Electrons in one subband of a GaAs quantum well screen a slow, static potential with a wave vector $q_s$, calculated here in a mean-field model without exchange or correlation. In panel (a), all three densities start from the same cold plateau and leave it at different temperatures. In panel (b), dividing $kT$ by the zero-temperature Fermi energy $E_F$ puts all twelve points on one curve. That collapse is enough to redraw panel (a) for a material that isn't in it.

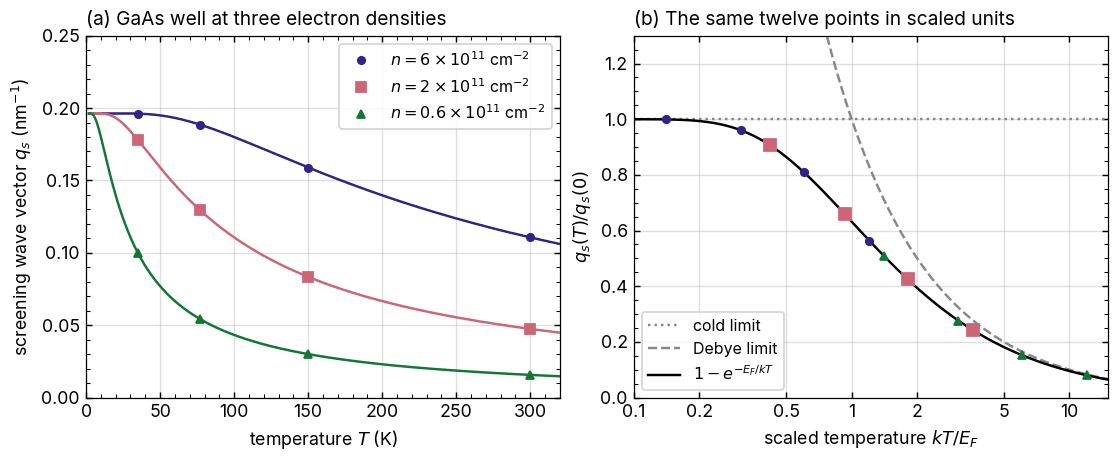

**Prediction: double the in-plane effective mass, and keep the densities, the permittivity and the single subband.**

The density of states is constant in energy and proportional to the mass, so it doubles. The plateau $q_s(0)$ then doubles too, while $E_F$ halves, because the same electrons fit into half the energy range. In panel (b) the curve stays and every point slides to the right along it, by the distance from 1 to 2 on the axis. In panel (a) this means

$$q_s^{\rm new}(T)=2\,q_s^{\rm old}(2T).$$

The new curves can therefore be read off the old ones. For the dark blue curve at 150 K, take the height of the circle at 300 K and double it. The result lies about 40 % above the present circle at 150 K. Do the same with the green triangles, and the new point at 150 K almost covers the old one.

So the redrawn panel (a) would need a vertical axis reaching about 0.4 nm$^{-1}$. Its three curves would start together at the doubled plateau, leave it at half the present temperatures, and approach their old tails when hot. The tails hold still because the classical limit contains only the product $q_s(0)E_F$, in which the mass cancels.

Between these limits, the gain at fixed temperature is

$$\frac{q_s^{\rm new}}{q_s^{\rm old}}=\frac{2}{1+e^{-E_F/2kT}},$$

with $E_F$ the old Fermi energy. The same prediction holds if the mass is kept and a second equivalent valley shares the electrons, since that also doubles the density of states.